# The massless box read backwards: normalisation and kinematics from three Laurent coefficients

**1. Beside the definition: which integral is meant.** Take the four denominators of a one-loop QED box with massless electrons and photons, and replace the numerator by 1. The metric is mostly minus and $\hbar=c=1$. The four external momenta are incoming, with $p_j^2=0$ and $\sum_j p_j=0$, and the invariants are $s=(p_1+p_2)^2$ and $t=(p_2+p_3)^2$. With $k_1=0$, $k_2=p_1$, $k_3=p_1+p_2$ and $k_4=p_1+p_2+p_3$,

$$I_4^{(d)}=\int\frac{d^dl}{i\pi^{d/2}}\,\frac{1}{D_1D_2D_3D_4},\qquad D_j=(l+k_j)^2+i0 .$$

Write $I_4$ for the case $d=4-2\epsilon$. Throughout, $S=-s$ and $T=-t$ are positive, which is what "Euclidean" means here. Comments 3 to 6 derive

$$I_4=\frac{r_\Gamma}{st}\left\{\frac{2}{\epsilon^2}\left[(-s)^{-\epsilon}+(-t)^{-\epsilon}\right]-\ln^2\frac st-\pi^2\right\}+O(\epsilon),\tag{1}$$

$$r_\Gamma=\frac{\Gamma(1+\epsilon)\,\Gamma(1-\epsilon)^2}{\Gamma(1-2\epsilon)} .$$

With the measure $d^dl/[i(2\pi)^d]$, the factor $r_\Gamma$ is replaced by $c_\Gamma=r_\Gamma/(4\pi)^{2-\epsilon}$.

**2. Beside "up to normalisation": the problem.** A numerical evaluation delivers the first three Laurent coefficients of the box, multiplied by an undocumented prefactor. Our model for it is

$$G(\epsilon)=N\mu^{2\epsilon}e^{\kappa\epsilon^2}\,\frac{I_4}{r_\Gamma}=\frac{C_2}{\epsilon^2}+\frac{C_1}{\epsilon}+C_0+O(\epsilon),\tag{2}$$

where $N>0$ and $\kappa$ are pure numbers and $\mu$ is a mass. This form covers any prefactor of dimension $(\text{mass})^{2\epsilon}$ that is real for real $\epsilon$, and analytic and positive at $\epsilon=0$. The first three Taylor coefficients of its logarithm fix $N$, $\mu$ and $\kappa$, and the higher ones multiply at most a double pole, so they go into $O(\epsilon)$.

The following values are made up for the exercise and rounded to three decimals. All coefficients are in $\mathrm{GeV}^{-4}$.

| Run | Kinematics | $C_2$ | $C_1$ | $C_0$ |
|---|---|---|---|---|
| I | $s=t=-1\ \mathrm{GeV}^2$ | $3.001$ | $6.589$ | $-2.626$ |
| II | Euclidean, not recorded | $0.751$ | $1.127$ | $-1.935$ |

Each entry is taken to carry an independent error of zero mean and standard deviation $\sigma=0.002\ \mathrm{GeV}^{-4}$, rounding included. Both runs share the prefactor. The problem is to find $N$, $\mu$, $\kappa$ and the kinematics of run II, each with its error, and to predict the six-dimensional box at that point.

**3. Beside "introduce Feynman parameters": why the integral factorises.** Feynman's identity replaces the product of denominators by $3!\,(\sum_j\alpha_jD_j)^{-4}$, integrated over $\alpha_j\ge0$ with $\sum_j\alpha_j=1$. After a shift of $l$, the sum is $l^2-F+i0$, with $F=-\sum_{i<j}\alpha_i\alpha_j(k_i-k_j)^2$. Neighbouring lines differ by one lightlike momentum, so four of the six terms vanish:

$$F=S\alpha_1\alpha_3+T\alpha_2\alpha_4 .$$

This is positive inside the integration region. Wick rotation and the radial integration give, with $\nu=3-d/2$,

$$I_4^{(d)}=\Gamma(1+\nu)\int d^4\alpha\;\delta\Big(1-\sum_j\alpha_j\Big)\,F^{-1-\nu}.$$

Now put $\alpha_1=y(1-x)$, $\alpha_2=z(1-y)$, $\alpha_3=(1-y)(1-z)$ and $\alpha_4=xy$, with $x,y,z$ between 0 and 1. The constraint is satisfied, the Jacobian is $y(1-y)$, and

$$F=y(1-y)\,[A(1-z)+Bz],\qquad A=S(1-x),\quad B=Tx .$$

The $y$ integral is Euler's beta integral of $[y(1-y)]^{-\nu}$, and the $z$ integral is that of a power of a linear function. One integration remains:

$$I_4^{(d)}=\frac{\Gamma(1+\nu)\Gamma(1-\nu)^2}{\Gamma(2-2\nu)}\,J(\nu),\qquad J(\nu)=\int_0^1dx\,\frac{A^{-\nu}-B^{-\nu}}{\nu\,(B-A)} .\tag{3}$$

**4. Beside "the poles are infrared": where the integral converges.** At large $l$ the loop integral converges for $d<8$, that is $\nu>-1$. The $y$ integral converges for $\nu<1$, that is $d>4$. So does $J(\nu)$, whose integrand for positive $\nu$ grows as $x^{-\nu}$ and $(1-x)^{-\nu}$ at the two ends. These end-point singularities come from zeros of $F$, so the divergence at $d=4$ is infrared, and the calculation starts from $\epsilon<0$.

The point $A=B$ is no singularity, since the integrand tends to $A^{-1-\nu}$ there. At $\nu=0$ the integrand becomes $\ln(B/A)/(B-A)$, with integrable logarithms at the ends. Hence $J$ is analytic in the strip $|\mathrm{Re}\,\nu|<1$.

For $-1<\epsilon<0$, both $\nu=1+\epsilon$ and $\nu=\epsilon$ lie in this strip. With $\Gamma(1+x)=x\Gamma(x)$, equation (3) gives

$$I_4=-\frac{2(1+\epsilon)}{\epsilon}\,r_\Gamma\,J(1+\epsilon),\qquad I_4^{(6-2\epsilon)}=\frac{r_\Gamma}{1-2\epsilon}\,J(\epsilon).\tag{4}$$

One power of $1/\epsilon$ is now explicit. The second is still inside $J(1+\epsilon)$.

**5. Beside "a short calculation gives": the step that isolates the poles.** The definitions of $A$ and $B$ imply $TA+SB=ST$. Dividing by $A$ or by $B$,

$$\frac{ST}{A}=S+T+\frac{S(B-A)}{A},\qquad \frac{ST}{B}=S+T-\frac{T(B-A)}{B}.$$

Multiply the first relation by $A^{-\epsilon}$ and the second by $B^{-\epsilon}$, subtract, and divide by $B-A$:

$$ST\,\frac{A^{-1-\epsilon}-B^{-1-\epsilon}}{B-A}=(S+T)\,\frac{A^{-\epsilon}-B^{-\epsilon}}{B-A}+SA^{-1-\epsilon}+TB^{-1-\epsilon}.$$

For $\epsilon<0$ the last two terms integrate over $x$ to $-S^{-\epsilon}/\epsilon$ and $-T^{-\epsilon}/\epsilon$. The first term on the right integrates to $(S+T)\,\epsilon J(\epsilon)$. Insertion in (4) yields

$$ST\,\frac{I_4}{r_\Gamma}=\frac{2}{\epsilon^2}\left(S^{-\epsilon}+T^{-\epsilon}\right)-2(S+T)\,J(\epsilon).\tag{5}$$

No expansion in $\epsilon$ has been made. The right side continues $I_4$ analytically to $0<|\epsilon|<1$, and all poles in that disc sit in its first term. By (4), the second term is a multiple of the box in $6-2\epsilon$ dimensions. To reach (1) we need its value at $\epsilon=0$, which is $J(0)=I_4^{(6)}$.

**6. Beside the $\pi^2$: where it comes from.** In $J(0)$ substitute $w=B/A$. Then $A=ST/(T+Sw)$ and $dx=ST\,dw/(T+Sw)^2$. With $\rho=T/S$,

$$(S+T)\,J(0)=K(\rho)=\int_0^\infty dw\,\ln w\left(\frac1{w-1}-\frac1{w+\rho}\right).$$

Differentiate with respect to $\rho$ and put $w=\rho v$:

$$K'(\rho)=\frac1\rho\int_0^\infty dv\,\frac{\ln\rho+\ln v}{(1+v)^2}=\frac{\ln\rho}{\rho}.$$

The part with $\ln v$ drops out because it changes sign under $v\to1/v$. The constant of integration is fixed at $\rho=1$, where $w\to1/w$ folds the range onto the unit interval and a geometric series does the rest:

$$K(1)=4\int_0^1\frac{-\ln w}{1-w^2}\,dw=4\sum_{j=0}^\infty\frac1{(2j+1)^2}=\frac{\pi^2}{2}.$$

Thus $K=(\ln^2\rho+\pi^2)/2$. Writing $L=\ln(s/t)$, we have the finite, positive result

$$I_4^{(6)}=\frac{L^2+\pi^2}{2(S+T)}=-\frac{\ln^2(s/t)+\pi^2}{2(s+t)} .\tag{6}$$

Inserting $J(\epsilon)=I_4^{(6)}+O(\epsilon)$ in (5) proves (1).

**7. Beside "checked numerically": what the point $s=t$ tests.** At $S=T=S_0=1\ \mathrm{GeV}^2$, equation (6) gives $I_4^{(6)}=\pi^2/(4S_0)=2.4674\ \mathrm{GeV}^{-2}$. Equation (5) gives the four-dimensional box with its double pole removed:

$$W(\epsilon)=S_0^{2+\epsilon}\,\frac{I_4}{r_\Gamma}-\frac4{\epsilon^2}=-4\int_0^1dx\,\frac{(1-x)^{-\epsilon}-x^{-\epsilon}}{\epsilon\,(2x-1)} .$$

According to (1), $W$ tends to $-\pi^2=-9.8696$ with a remainder of order $\epsilon$. Quadrature gives:

| $\epsilon$ | $W$ | $(W+\pi^2)/\epsilon$ |
|---|---|---|
| $-0.1$ | $-8.8539$ | $-10.16$ |
| $-0.01$ | $-9.7601$ | $-10.95$ |
| $-0.001$ | $-9.8586$ | $-11.04$ |

The last column settles, as a remainder linear in $\epsilon$ requires. Since $L=0$ here, this check tests the constant $\pi^2$ and says nothing about the coefficient of $L^2$. 

**8. Beside "expand in $\epsilon$": take the logarithm first.** Let $Q^2=\sqrt{ST}$, so that $S=Q^2e^{L/2}$ and $T=Q^2e^{-L/2}$. Equations (1) and (2) become

$$\epsilon^2G=\frac{4N}{Q^4}\left(\frac{\mu^2}{Q^2}\right)^{\epsilon}e^{\kappa\epsilon^2}\left[\cosh\frac{\epsilon L}{2}-\frac{\epsilon^2}{4}\left(L^2+\pi^2\right)+O(\epsilon^3)\right].$$

The logarithm of the square bracket is $-\epsilon^2(L^2/8+\pi^2/4)+O(\epsilon^3)$. On the side of the data, $\ln(\epsilon^2G/C_2)=a\epsilon+b\epsilon^2+O(\epsilon^3)$, with

$$a=\frac{C_1}{C_2},\qquad b=\frac{C_0}{C_2}-\frac{a^2}{2}.\tag{7}$$

Comparing order by order gives three relations:

$$C_2=\frac{4N}{Q^4},\qquad a=\ln\frac{\mu^2}{Q^2},\qquad b=\kappa-\frac{\pi^2}{4}-\frac{L^2}{8}.\tag{8}$$

Each relation pairs one parameter of the prefactor with one kinematic quantity. A single run therefore determines $N/Q^4$, $\mu^2/Q^2$ and $\kappa-L^2/8$, and cannot separate the members of any pair. Run I, whose kinematics are known, supplies the separation.

**9. Beside "conventions differ at order $\epsilon^2$": the double pole makes the difference finite.** From $\ln\Gamma(1+x)=-\gamma x+\pi^2x^2/12+O(x^3)$, with Euler's constant $\gamma$,

$$\ln r_\Gamma=-\gamma\epsilon-\frac{\pi^2}{12}\epsilon^2+O(\epsilon^3).$$

Consider three candidate prefactors $N\mu^{2\epsilon}f(\epsilon)$ multiplying $I_4$. The choices $f=1/r_\Gamma$, $f=e^{\gamma\epsilon}$ and $f=1/\Gamma(1+\epsilon)$ correspond to $\kappa=0$, $-\pi^2/12$ and $-\pi^2/6$. In each case $fr_\Gamma$ has no term linear in $\epsilon$, so $\mu$ means the same in all three. A further factor $(4\pi)^\epsilon$ would be absorbed in $\mu$ and could not be detected separately.

The parameter $\kappa$ shifts $C_0$ by $\kappa C_2$ and leaves both poles unchanged. By (8), a wrong convention can thus be mistaken for different kinematics. The value of $b$ for $\kappa=-\pi^2/12$ and $s=t$ is the same as for $\kappa=0$ and $L^2=2\pi^2/3$, which is a ratio $s/t=13.0$.

**10. Beside "the errors propagate": three differentials.** We work to first order in the errors of the data. Differentiating (7),

$$\delta a=\frac{\delta C_1-a\,\delta C_2}{C_2},\qquad \delta b=\frac{\delta C_0-a\,\delta C_1+h\,\delta C_2}{C_2},\qquad h=\frac{a^2}{2}-b .\tag{9}$$

Variances of independent errors add. With $\eta=\sigma/C_2$, the relative error of the leading coefficient,

$$\sigma_a=\eta\sqrt{1+a^2},\qquad \sigma_b=\eta\sqrt{1+a^2+h^2}.\tag{10}$$

Hence $\eta\le\sigma_a\le\sigma_b$: each order in $\epsilon$ inherits the errors of the orders before it. For the same reason the errors of $C_2$, $a$ and $b$ within a run are correlated. Any combination of them must be written in terms of the independent $\delta C_j$ before it is squared. The data give:

| Run | $\eta$ | $a$ | $b$ | $h$ |
|---|---|---|---|---|
| I | $0.00067$ | $2.1956\pm0.0016$ | $-3.285\pm0.004$ | $5.70$ |
| II | $0.00266$ | $1.5007\pm0.0048$ | $-3.703\pm0.014$ | $4.83$ |

**11. Beside run I: the prefactor.** Put $Q^2=S_0$ and $L=0$ in (8) and solve:

$$N=\frac{C_2^{\mathrm I}S_0^2}{4},\qquad \mu=\sqrt{S_0}\;e^{a_{\mathrm I}/2},\qquad \kappa=b_{\mathrm I}+\frac{\pi^2}{4}.$$

The errors are $\sigma_N/N=\eta$, $\sigma_\mu/\mu=\sigma_a/2$ and $\sigma_\kappa=\sigma_b$, all taken from run I. The results are

$$N=0.7502\pm0.0005,\qquad \mu=(2.9976\pm0.0024)\ \mathrm{GeV},\qquad \kappa=-0.818\pm0.004.$$

The candidate $-\pi^2/12=-0.822$ lies $1.1$ standard deviations from this $\kappa$. The candidates 0 and $-\pi^2/6$ lie $198$ and $201$ standard deviations away. Among the three, the data select $f=e^{\gamma\epsilon}$. In that convention the term $4\kappa$ combines with the $-\pi^2$ in the braces of (1) to give $-4\pi^2/3$.

**12. Beside run II: the scale appears twice.** From here on, $Q^2$, $L$, $S$ and $T$ refer to run II unless stated otherwise. The prefactor cancels between the runs, and the first two relations of (8) each give the scale:

$$\ln\frac{Q^2}{S_0}=\frac12\ln\frac{C_2^{\mathrm I}}{C_2^{\mathrm{II}}},\qquad \ln\frac{Q^2}{S_0}=a_{\mathrm I}-a_{\mathrm{II}} .\tag{11}$$

Their variances are $\frac14\sum\eta^2$ and $\sum\sigma_a^2$, where $\sum$ runs over the two runs. The double poles give $Q^2=(1.9990\pm0.0027)\ \mathrm{GeV}^2$, and the single poles give $(2.004\pm0.010)\ \mathrm{GeV}^2$. We adopt the first value, whose variance is the smaller by (10).

Six data and five unknowns leave one constraint: the second expression in (11) minus the first must vanish. Call this difference $\Delta$. Both expressions contain $C_2$, so their variances cannot simply be added. By (9), each run contributes $\pm[\delta C_1-(a+\frac12)\delta C_2]/C_2$ to $\delta\Delta$, and therefore

$$\sigma_\Delta^2=\sum\eta^2\left[1+\left(a+\tfrac12\right)^2\right].$$

The data give $\Delta=0.0023\pm0.0063$. This is within one standard deviation of zero, so the premise of a shared prefactor passes the test.

**13. Beside the finite part: it holds the ratio.** Neither pole coefficient in (8) depends on $L$. The third relation, taken as a difference between the runs, gives

$$L^2=8\,(b_{\mathrm I}-b_{\mathrm{II}}),\qquad \sigma_{L^2}=8\sqrt{\sum\sigma_b^2}.\tag{12}$$

The parameter $\kappa$ has cancelled, so this result does not rest on the choice among the candidates of comment 9. Numerically $L^2=3.34\pm0.11$. With $\sigma_L=\sigma_{L^2}/(2|L|)$, this is $|L|=1.827\pm0.031$.

The sign of $L$ cannot be inferred. The substitution $x\to1-x$ shows that $J(\nu)$ is symmetric under $S\leftrightarrow T$ for every $\nu$ in the strip, so higher Laurent coefficients would not reveal it either. We label the invariants so that $S\ge T$; the exchanged pair is an equally good solution.

The values $b_{\mathrm I}$ and $b_{\mathrm{II}}$ from the data are compared below with the parabolas $b=\kappa-\pi^2/4-L^2/8$ of (8), one for each candidate of comment 9. Run I, known to have $L=0$, picks out the parabola with $\kappa=-\pi^2/12$ at its vertex, although the one with $\kappa=0$ reaches the same height at other kinematics. The level of run II cuts the selected parabola twice, within errors at the two values $L=\pm1.827$ given by (12), which the vertical lines mark.

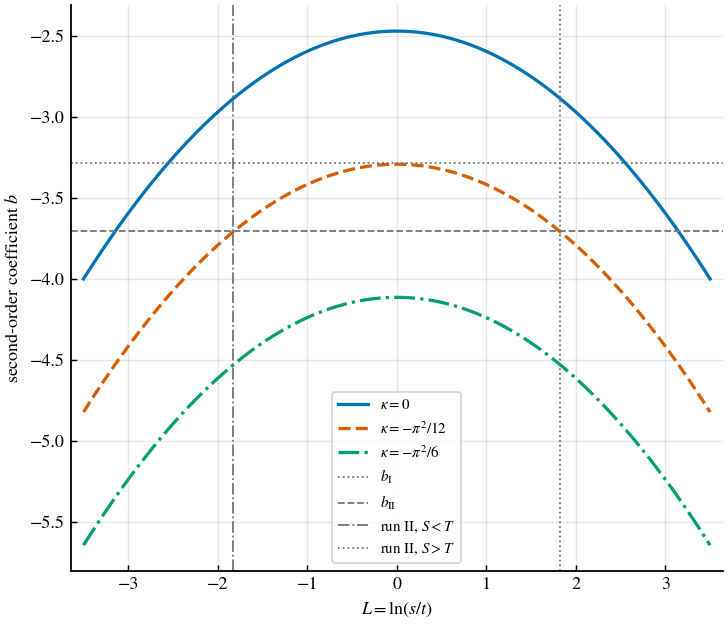

**14. Beside the answer: one error formula for three quantities.** The quantities sought are functions of $Q^2$ and $L^2$:

$$S=Q^2e^{L/2},\qquad T=Q^2e^{-L/2},\qquad I_4^{(6)}=\frac{L^2+\pi^2}{4Q^2\cosh(L/2)} .$$

For any such function $X$, write $\delta\ln X=m\,\delta\ln Q^2+n\,\delta(L^2)$. By (9), (12) and the first relation of (11), each run contributes

$$\pm\frac{1}{C_2}\left[\left(\frac m2+8nh\right)\delta C_2-8na\,\delta C_1+8n\,\delta C_0\right]$$

to $\delta\ln X$, with the upper sign for run I. Squaring and adding,

$$\left(\frac{\sigma_X}{X}\right)^2=\sum\eta^2\left[\left(\frac m2+8nh\right)^2+64n^2\left(1+a^2\right)\right].\tag{13}$$

For $S$ and $T$ we have $m=1$ and $n=\pm1/(4L)$. For the six-dimensional box, $m=-1$ and

$$n=\frac1{L^2+\pi^2}-\frac{\tanh(L/2)}{4L}=-0.0232.\tag{14}$$

The solution for run II is:

| Quantity | Value | Relative error |
|---|---|---|
| $-s$ | $(4.98\pm0.08)\ \mathrm{GeV}^2$ | 1.7 % |
| $-t$ | $(0.802\pm0.012)\ \mathrm{GeV}^2$ | 1.4 % |
| $I_4^{(6)}$ | $(1.141\pm0.005)\ \mathrm{GeV}^{-2}$ | 0.40 % |

The geometric mean $Q^2$ has a relative error of 0.14 %, smaller than that of either invariant. The reason is that an error in $L$ moves $S$ and $T$ in opposite directions. Since $\delta\ln S+\delta\ln T=2\,\delta\ln Q^2$, the three variances fix the correlation coefficient of the two invariants, which is $-0.998$.

**15. Beside the solution: put it back in.** Assume the round model values $N=0.75$, $\mu=3\ \mathrm{GeV}$, $\kappa=-\pi^2/12$, $S=5\ \mathrm{GeV}^2$ and $T=0.8\ \mathrm{GeV}^2$. Each lies within two standard deviations of the inferred value. Equation (8), with $C_1=aC_2$ and $C_0=(b+a^2/2)C_2$, then predicts in $\mathrm{GeV}^{-4}$:

| Run | $C_2$ | $C_1$ | $C_0$ |
|---|---|---|---|
| I | $3.0000$ | $6.5917$ | $-2.6279$ |
| II | $0.7500$ | $1.1281$ | $-1.9339$ |

Every entry agrees with its counterpart in comment 2 to within $2\sigma$. The six squared residuals sum to $3.8\,\sigma^2$.

**16. Beside $s=t$ again: where the error becomes a square root.** The formula $\sigma_L=\sigma_{L^2}/(2|L|)$ comes from the expansion

$$\sqrt{L^2+\delta}=|L|+\frac{\delta}{2|L|}\left(1-\frac{\delta}{4L^2}+\dots\right),$$

which requires $|\delta|<L^2$. In run II the correction $\sigma_{L^2}/(4L^2)$ is $0.0086$, below one per cent. At $L=0$ the expansion does not exist.

Suppose that $\kappa=-\pi^2/12$ were known independently and that the equality $s=t$ in run I were to be tested from its coefficients. Equation (8) gives

$$L^2=8\left(\kappa-\frac{\pi^2}{4}-b_{\mathrm I}\right)=-0.036\pm0.033.$$

This estimate is negative and has no real root, but it lies within two standard deviations of zero. The resolution is found by asking which $L$ shifts $b$ by one standard deviation:

$$L_*=\sqrt{8\sigma_b}=0.182.$$

At fixed $Q^2$, any ratio of the larger invariant to the smaller up to $e^{L_*}=1.20$ changes $b$ by no more than its error. Since $L_*\propto\sqrt\sigma$, halving it takes data four times as precise.

The six-dimensional box escapes this loss of precision because it is a smooth function of $L^2$. The coefficient (14) tends to the finite value $1/\pi^2-1/8$ as $L\to0$. To first order in $L^2$, the whole unresolved range $|L|\le L_*$ therefore changes $I_4^{(6)}$ at fixed $Q^2$ by the fraction $(1/8-1/\pi^2)L_*^2$, which is 0.078 %.